# How Slater's rate responds to changes in a four-membered ring

**The result.** A molecule vibrates in non-interacting normal modes with frequencies $\nu_i$, energies $\epsilon_i$ and phases $\delta_i$. An internal coordinate $q$ that is linear in the displacements then moves as

$$q(t)=\sum_i\alpha_i\sqrt{\epsilon_i}\,\cos(2\pi\nu_i t+\delta_i).$$

The molecule is taken to react when $q$ rises through a critical value $q_0>0$. At temperature $T$ the number of such up-crossings per molecule and unit time is

$$k=\nu_{\rm rms}\,e^{-E_0/k_BT},\qquad \nu_{\rm rms}^2=\frac{\sum_i\alpha_i^2\nu_i^2}{\sum_i\alpha_i^2},\qquad E_0=\frac{q_0^2}{\sum_i\alpha_i^2}.\tag{1}$$

The premises are classical mechanics, a non-rotating molecule, a harmonic potential at all displacements and a canonical distribution. Reading $k$ as a rate constant adds two more: each up-crossing counts as a reaction, and collisions maintain the canonical distribution.

**The question.** Take a model of the cyclobutane ring in the process gas octafluorocyclobutane, C₄F₈. Each CF₂ group is a point mass $m$ of 50 amu. The four masses are assumed to sit at the corners of a square and to move in its plane. Each side is a spring with an assumed constant $f$ of 400 N/m, each diagonal is a spring with an assumed constant $g$ of 100 N/m, and all six springs are relaxed in the square. The coordinate $q$ is the extension of the bond between masses 1 and 2, and the ring opens at an assumed $q_0$ of 0.5 Å. The temperature is 1000 K. All numbers below belong to this model, and $k$ refers to this one bond.

In which direction, and by what factor, does the rate change when

1. the temperature or the critical extension is raised,
2. some of the masses are changed,
3. one or more springs are stiffened,
4. two opposite bonds have to stretch together,
5. the collisions are made more frequent, or are stopped?

## Comments on the formula

**Where the $\alpha_i$ come from.** Write $q=\sum_j a_jz_j$, where $z_j$ is a Cartesian displacement and $m_j$ the mass that belongs to it. An orthogonal transformation of the variables $\sqrt{m_j}\,z_j$ gives normal coordinates $Q_i$ with energies $\epsilon_i=\tfrac12(\dot Q_i^2+\omega_i^2Q_i^2)$, where $\omega_i=2\pi\nu_i$. In these coordinates $q=\sum_i b_iQ_i$. The amplitude of $Q_i$ is $\sqrt{2\epsilon_i}/\omega_i$, so

$$\alpha_i=\frac{\sqrt2\,b_i}{\omega_i}.$$

Rigid translations and rotations leave $q$ unchanged. Their $b_i$ therefore vanish, and all sums run over the vibrations.

**How the thermal average is taken.** The Boltzmann weight factorises into Gaussians, with variance $k_BT/\omega_i^2$ for each $Q_i$ and $k_BT$ for each $\dot Q_i$. Hence $q$ and $v=\dot q$ are independent Gaussian variables with zero mean and variances

$$\sigma_q^2=\tfrac12k_BT\sum_i\alpha_i^2,\qquad \sigma_v^2=2\pi^2k_BT\sum_i\alpha_i^2\nu_i^2.$$

A molecule with $v>0$ crosses during $dt$ if it lies within $v\,dt$ below $q_0$. Counting these molecules gives

$$k=\frac{e^{-q_0^2/2\sigma_q^2}}{2\pi\sigma_q\sigma_v}\int_0^\infty v\,e^{-v^2/2\sigma_v^2}\,dv=\frac{\sigma_v}{2\pi\sigma_q}\,e^{-q_0^2/2\sigma_q^2}.$$

Inserting the variances yields (1). No step used the ratios of the frequencies, so degenerate modes are allowed.

**Why $E_0$ is a threshold and why the prefactor is bounded.** The Cauchy–Schwarz inequality gives

$$q\le\sum_i|\alpha_i|\sqrt{\epsilon_i}\le\Big(\sum_i\alpha_i^2\Big)^{1/2}\Big(\sum_i\epsilon_i\Big)^{1/2}.$$

Reaching $q_0$ thus takes a total energy of at least $E_0$. At that least energy the modes must hold the shares $\epsilon_i=w_iE_0$, with weights $w_i=\alpha_i^2/\sum_j\alpha_j^2$. The same weights give $\nu_{\rm rms}^2=\sum_iw_i\nu_i^2$. They are non-negative and add up to one, so $\nu_{\rm rms}$ lies between the lowest and the highest frequency of the modes with $\alpha_i\ne0$.

**What the two sums measure.** An orthogonal transformation preserves the length of a vector. Applied to the vector with components $a_j/\sqrt{m_j}$, this gives

$$G\equiv\sum_j\frac{a_j^2}{m_j}=\sum_ib_i^2=2\pi^2\sum_i\alpha_i^2\nu_i^2.$$

The quantity $G$ is an inverse mass and contains no force constant.

For the other sum, apply a static force $\Phi$ along $q$. Minimising $\tfrac12\sum_i\omega_i^2Q_i^2-\Phi q$ gives $Q_i=\Phi b_i/\omega_i^2$, so that $q=C\Phi$ with the compliance

$$C=\sum_i\frac{b_i^2}{\omega_i^2}=\frac12\sum_i\alpha_i^2.$$

The energy stored, $q^2/2C$, is the least potential energy compatible with the given $q$. It is a property of the potential, so $C$ contains no mass. Equation (1) becomes

$$k=\frac1{2\pi}\sqrt{\frac GC}\;e^{-\xi},\qquad \xi=\frac{E_0}{k_BT}=\frac{q_0^2}{2Ck_BT}.\tag{2}$$

**The rule for all small changes.** The logarithmic differential of (2) is

$$d\ln k=\tfrac12\,d\ln G+\left(\xi-\tfrac12\right)d\ln C-2\xi\,d\ln q_0+\xi\,d\ln T.\tag{3}$$

Masses act through $G$ and springs through $C$. Define the sensitivity to a parameter $p$ as $\gamma=\partial\ln k/\partial\ln p$. Multiplying $p$ by a factor $\lambda$ then multiplies $k$ by $\lambda^\gamma$, to first order in $\ln\lambda$. The small changes below all use $\lambda$ = 1.05, and a prime marks a value after a change.

## Comments on the reference ring

**Six springs, five vibrations.** Place masses 1 to 4 at $(0,0)$, $(L,0)$, $(L,L)$ and $(0,L)$, with displacements $(x_n,y_n)$. To first order the sides extend by

$$e_1=x_2-x_1,\quad e_2=y_3-y_2,\quad e_3=x_3-x_4,\quad e_4=y_4-y_1,$$

and the diagonals by

$$e_5=\frac{x_3-x_1+y_3-y_1}{\sqrt2},\qquad e_6=\frac{x_2-x_4+y_4-y_2}{\sqrt2}.$$

The potential is $V=\tfrac12\sum_l\kappa_le_l^2$, with $\kappa_l=f$ for the sides and $\kappa_l=g$ for the diagonals of the reference ring. Eight displacements less three rigid motions leave five vibrations, so the six extensions obey one constraint:

$$\sum_ls_le_l=0,\qquad s=(1,1,1,1,-\sqrt2,-\sqrt2).\tag{4}$$

**The modes.** Introduce

$$S_{1,2}=\frac{e_1\pm e_2+e_3\pm e_4}{2},\quad S_3=\frac{e_1-e_3}{\sqrt2},\quad S_4=\frac{e_2-e_4}{\sqrt2},\quad S_5=\frac{e_5-e_6}{\sqrt2},$$

with the upper signs for $S_1$. Their Cartesian coefficient vectors are mutually orthogonal and have squared length 2, so the vibrational kinetic energy is $\tfrac14m\sum_i\dot S_i^2$. By (4), $e_5^2+e_6^2=S_1^2+S_5^2$, and the potential becomes $\tfrac12\sum_iK_iS_i^2$ with the $K_i$ of the table. Each mode has the frequency $\nu_i=\sqrt{2K_i/m}/2\pi$ and the amplitude $\sqrt{2\epsilon_i/K_i}$. The $\alpha_i$ follow from

$$q=e_1=\tfrac12S_1+\tfrac12S_2+\tfrac1{\sqrt2}S_3.$$

| Mode | $K_i$ | $\alpha_i^2$ | $w_i$ | $\nu_i$ (THz) |
|---|---|---|---|---|
| 1, breathing | $f+g$ | $1/[2(f+g)]$ | 0.211 | 17.5 |
| 2, rectangular | $f$ | $1/(2f)$ | 0.263 | 15.6 |
| 3, trapezoidal | $f$ | $1/f$ | 0.526 | 15.6 |
| 4, trapezoidal | $f$ | 0 | 0 | 15.6 |
| 5, rhombic | $g$ | 0 | 0 | 7.81 |

**The reference rate.** The sums give

$$G=\frac2m,\qquad C=\frac{4f+3g}{4f(f+g)}.$$

The prefactor is 16.0 THz, between $\nu_2$ and $\nu_1$ as the bound requires. The threshold is 3.29 eV, so $\xi$ = 38.1 and $k$ = 4.46 × 10⁻⁴ s⁻¹.

## Change 1: temperature and critical extension

**By reasoning.** Heating widens the distributions of $q$ and of $v$ by the same factor. Their ratio sets the prefactor, which therefore stays fixed, while the wider distribution of $q$ puts more molecules near $q_0$. The rate rises. Raising $q_0$ changes neither distribution but moves the crossing point further into the tail, so the rate falls. Because $\xi\propto q_0^2/T$, the sensitivity to $q_0$ is twice as large in magnitude as that to $T$.

**By calculation.** Equation (2) gives

$$T'=\lambda T:\quad \frac{k'}k=e^{\xi(1-1/\lambda)},\qquad\qquad q_0'=\lambda q_0:\quad \frac{k'}k=e^{-\xi(\lambda^2-1)}.$$

Heating to 1050 K multiplies the rate by 6.14. Lengthening the critical extension to 0.525 Å multiplies it by 0.0201. The Arrhenius activation energy $k_BT^2\,d\ln k/dT$ equals $E_0$ at every temperature.

## Change 2: the masses

**By reasoning.** At fixed springs the distribution of $q$ is fixed, and with it $E_0$. The velocity $v=\dot x_2-\dot x_1$ involves the two ends of the breaking bond, and the Maxwell distribution of each end depends on its own mass. Lighter ends raise the rate. Masses 3 and 4 enter neither distribution, so changing them has no effect.

**By calculation.** With end masses $m_1$ and $m_2$,

$$G'=\frac1{m_1}+\frac1{m_2},\qquad \frac{k'}k=\sqrt{\frac m2\left(\frac1{m_1}+\frac1{m_2}\right)}.$$

The ratio is independent of temperature. The sensitivity is $-\tfrac14$ for one end mass and $-\tfrac12$ for both together.

For a large change, give some of the groups the mass of CH₂, 14 amu, and keep the springs. One light end multiplies the rate by 1.51. Two light ends multiply it by 1.89, and making all four groups light gives that same factor.

**The spectrum moves while the prefactor stays.** Make groups 3 and 4 light and leave the ends heavy. By Rayleigh's theorem, lowering masses at fixed springs lowers no frequency. Diagonalising the new vibrational problem shows that the lowest frequency rises from 7.81 to 10.6 THz and the highest from 17.5 to 30.7 THz. The prefactor is still 16.0 THz, because $G$ and $C$ are unchanged. The weights $w_i$ must therefore change so as to cancel the shifts in $\sum_iw_i\nu_i^2$. A list of frequencies bounds the prefactor but does not determine its response.

## Change 3: the springs

**By reasoning.** Stiffening a spring raises the potential energy of every configuration in which that spring is strained. The least energy needed to reach $q_0$ cannot fall, so $C$ cannot rise. A smaller $C$ increases both the prefactor and the barrier. By (3) the barrier wins when $\xi>\tfrac12$, a condition that the reference ring meets and that further stiffening preserves. The rate falls, and it should fall most for the spring that holds the largest share of the barrier energy.

**By calculation.** Fix $e_1=q$ and minimise the energy of the other five springs under the constraint (4). A Lagrange multiplier gives, for $l\ge2$,

$$e_l=-\frac{q\,s_l}{\kappa_lD},\qquad D=\frac1{\kappa_2}+\frac1{\kappa_3}+\frac1{\kappa_4}+\frac2{\kappa_5}+\frac2{\kappa_6}.$$

The other sides shorten and the diagonals lengthen. Together these five springs store $q^2/2D$, so

$$\frac1C=\kappa_1+\frac1D.\tag{5}$$

For the reference ring, (5) reproduces the compliance found from the modes. Differentiation gives $\partial(1/C)/\partial\kappa_l=(e_l/q)^2$ for each of the six springs. Combining this with (3),

$$\frac{\partial\ln k}{\partial\ln\kappa_l}=-\left(\xi-\tfrac12\right)\eta_l,\qquad \eta_l=\frac{\kappa_le_l^2}{q^2/C}.$$

Here $\eta_l$ is the share of the barrier energy held by spring $l$, and the shares add up to one. In the reference ring

$$\eta_1=\frac{4f+3g}{4(f+g)},\qquad \eta_{2,3,4}=\frac{g^2}{4(f+g)(4f+3g)},\qquad \eta_{5,6}=\frac{fg}{2(f+g)(4f+3g)}.$$

The breaking bond holds the share 0.950, each other side 0.00263 and each diagonal 0.0211. For a finite change, compute $\rho=C/C'$ from (5) and use

$$\frac{k'}k=\sqrt\rho\;e^{-\xi(\rho-1)}.\tag{6}$$

Stiffening the breaking bond by the factor $\lambda$ multiplies the prefactor by 1.023 and the exponential by 0.164. The net factor is 0.167.

**A distant spring acts where a distant mass does not.** The opposite side joins the two masses that dropped out of the rate, yet its constant $\kappa_3$ appears in (5). Its effect is bounded: as $\kappa_3\to\infty$, $D$ decreases to $2/f+4/g$ and $k'/k$ decreases to 0.901. Softening the diagonals acts in the opposite direction. As $g\to0$, $1/C$ tends to $f$, the barrier drops to 3.12 eV and the rate is multiplied by 6.56.

The plot below shows $k'/k$ from (5) and (6) when the constant of the opposite side, or of both diagonals, is multiplied by a factor $\lambda$ that now ranges widely, with the other springs, the masses, $q_0$ and $T$ at their reference values. Softening leads in both cases to the same limit of 6.56, because $D\to\infty$ leaves the breaking bond to hold the whole barrier. Stiffening the opposite side soon has no further effect and the ratio levels off at 0.901, whereas stiffening the diagonals lowers the rate by more than two orders of magnitude within the range shown.

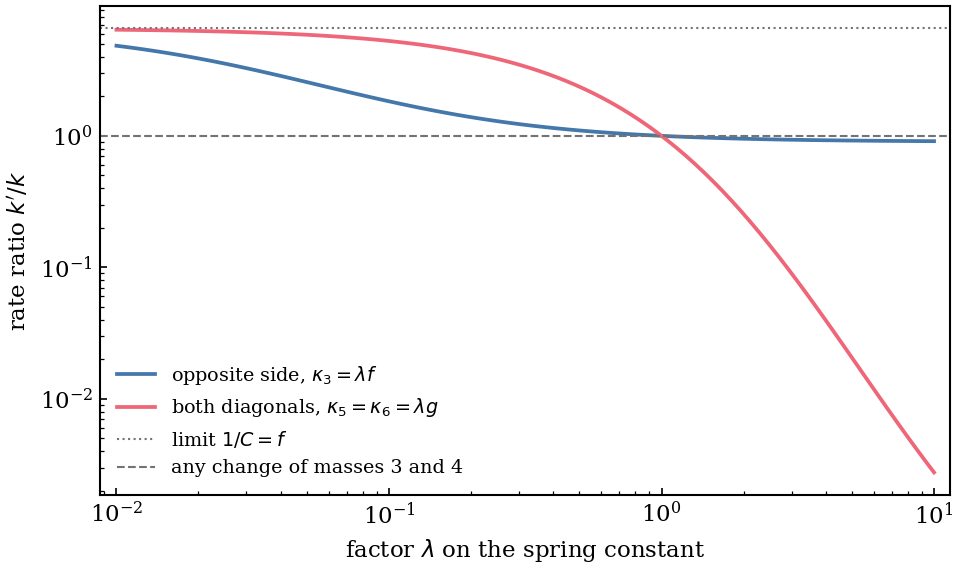

**The sign depends on what is held fixed.** Multiplying all six springs by $\lambda$ gives $\rho=\lambda$, and at fixed $q_0$ the rate is multiplied by 0.152. If $q_0$ is divided by $\sqrt\lambda$ at the same time, $E_0$ keeps its value. The rate then rises with the frequencies, by the factor $\sqrt\lambda$ = 1.025.

**The small changes side by side.** In each row the named parameter is multiplied by $\lambda$ and all others are fixed. The last column comes from (2) without expansion.

| Parameter | Sensitivity $\gamma$ | Estimate $\lambda^\gamma$ | $k'/k$ |
|---|---|---|---|
| Temperature | 38.1 | 6.42 | 6.14 |
| Critical extension | −76.2 | 0.0242 | 0.0201 |
| All six springs | −37.6 | 0.160 | 0.152 |
| Breaking bond | −35.7 | 0.175 | 0.167 |
| Both diagonals | −1.58 | 0.9256 | 0.9244 |
| Opposite side | −0.0990 | 0.9952 | 0.9953 |
| Both end masses | $-1/2$ | 0.9759 | 0.9759 |
| One end mass | $-1/4$ | 0.9879 | 0.9880 |
| Masses 3 and 4 | 0 | 1 | 1 |

## Change 4: two opposite bonds together

**By reasoning.** To describe cleavage into two halves, take the mean extension $q=(e_1+e_3)/2$ as the critical coordinate and keep the same $q_0$. By symmetry, the cheapest way to reach it has $e_1=e_3=q_0$. The energy in the breaking bonds doubles. The rest of the ring must take up twice the extension in (4) with one spring fewer, so its energy grows more than fourfold. The barrier therefore more than doubles.

The new coordinate is $q=(S_1+S_2)/2$, from which mode 3 has dropped out. The weight of the breathing mode, which has the highest frequency, grows from $f/(4f+3g)$ to $f/(2f+g)$. The prefactor rises, but the bound keeps it below $\nu_1$.

**By calculation.** The two remaining modes give

$$G'=\frac1m,\qquad C'=\frac{2f+g}{4f(f+g)},$$

and hence

$$\frac{E_0'}{E_0}=\frac{4f+3g}{2f+g},\qquad \frac{\nu_{\rm rms}'}{\nu_{\rm rms}}=\sqrt{\frac{4f+3g}{4f+2g}}.$$

These ratios are 2.11 and 1.027. The rate for one specified pair of bonds is 4.14 × 10⁻¹⁹ times the rate for one specified bond. This comparison rests on the common value of $q_0$: the two barriers would be equal if the critical mean extension were $q_0\sqrt{C'/C}$, which is 0.344 Å.

## Change 5: the collisions

**By reasoning.** Let a collision replace the velocities by fresh ones from the Maxwell distribution and leave the positions as they are. Such collisions change the energy of each mode and preserve the canonical distribution. The derivation of (1) counted crossings from that distribution at one instant, so the up-crossing rate is the same at every collision frequency.

Now stop the collisions, and remove each molecule at its first up-crossing. The initial rate is still $k$, but each $\epsilon_i$ is frozen. A molecule with $\sum_i|\alpha_i|\sqrt{\epsilon_i}<q_0$ cannot react, whatever its total energy. For the single-bond coordinate, energy in modes 4 and 5 contributes nothing, and a molecule with all its energy in the breathing mode needs $E_0/w_1$, or 15.6 eV. The rate must fall as the molecules with suitably distributed energy are used up.

**By calculation.** Modes 2 and 3 share one frequency, so the normalised combination of $S_2$ and $S_3$ that occurs in $q$ is itself a normal coordinate. It has the weight $1-w_1$ and an energy $\epsilon_c$. A necessary condition for reaction is

$$\sqrt{w_1\epsilon_1}+\sqrt{(1-w_1)\,\epsilon_c}\ge\sqrt{E_0}.$$

The two energies are independent and exponentially distributed with mean $k_BT$. Put $u^2=\epsilon_1/k_BT$. For $u^2\ge\xi/w_1$ the condition holds at any $\epsilon_c$, and for smaller $u$ it sets a lower limit on $\epsilon_c$. The fraction of molecules that meets it is

$$P_r=e^{-\xi/w_1}+\int_0^{\sqrt{\xi/w_1}}2u\,\exp\!\left[-u^2-\frac{(\sqrt\xi-\sqrt{w_1}\,u)^2}{1-w_1}\right]du.$$

The total energy is a sum of five such exponential variables, so the fraction with a total of at least $E_0$ is

$$P_E=e^{-\xi}\sum_{j=0}^4\frac{\xi^j}{j!}.$$

For the reference ring $P_r$ = 2.48 × 10⁻¹⁶ and $P_E$ = 2.73 × 10⁻¹². Of the molecules that have enough energy to break the bond between masses 1 and 2, a fraction of at most 9.11 × 10⁻⁵ can break that bond without collisions. Since the total loss cannot exceed $P_r$, decay at the initial rate $k$ cannot continue for longer than $P_r/k$, which is 0.557 ps.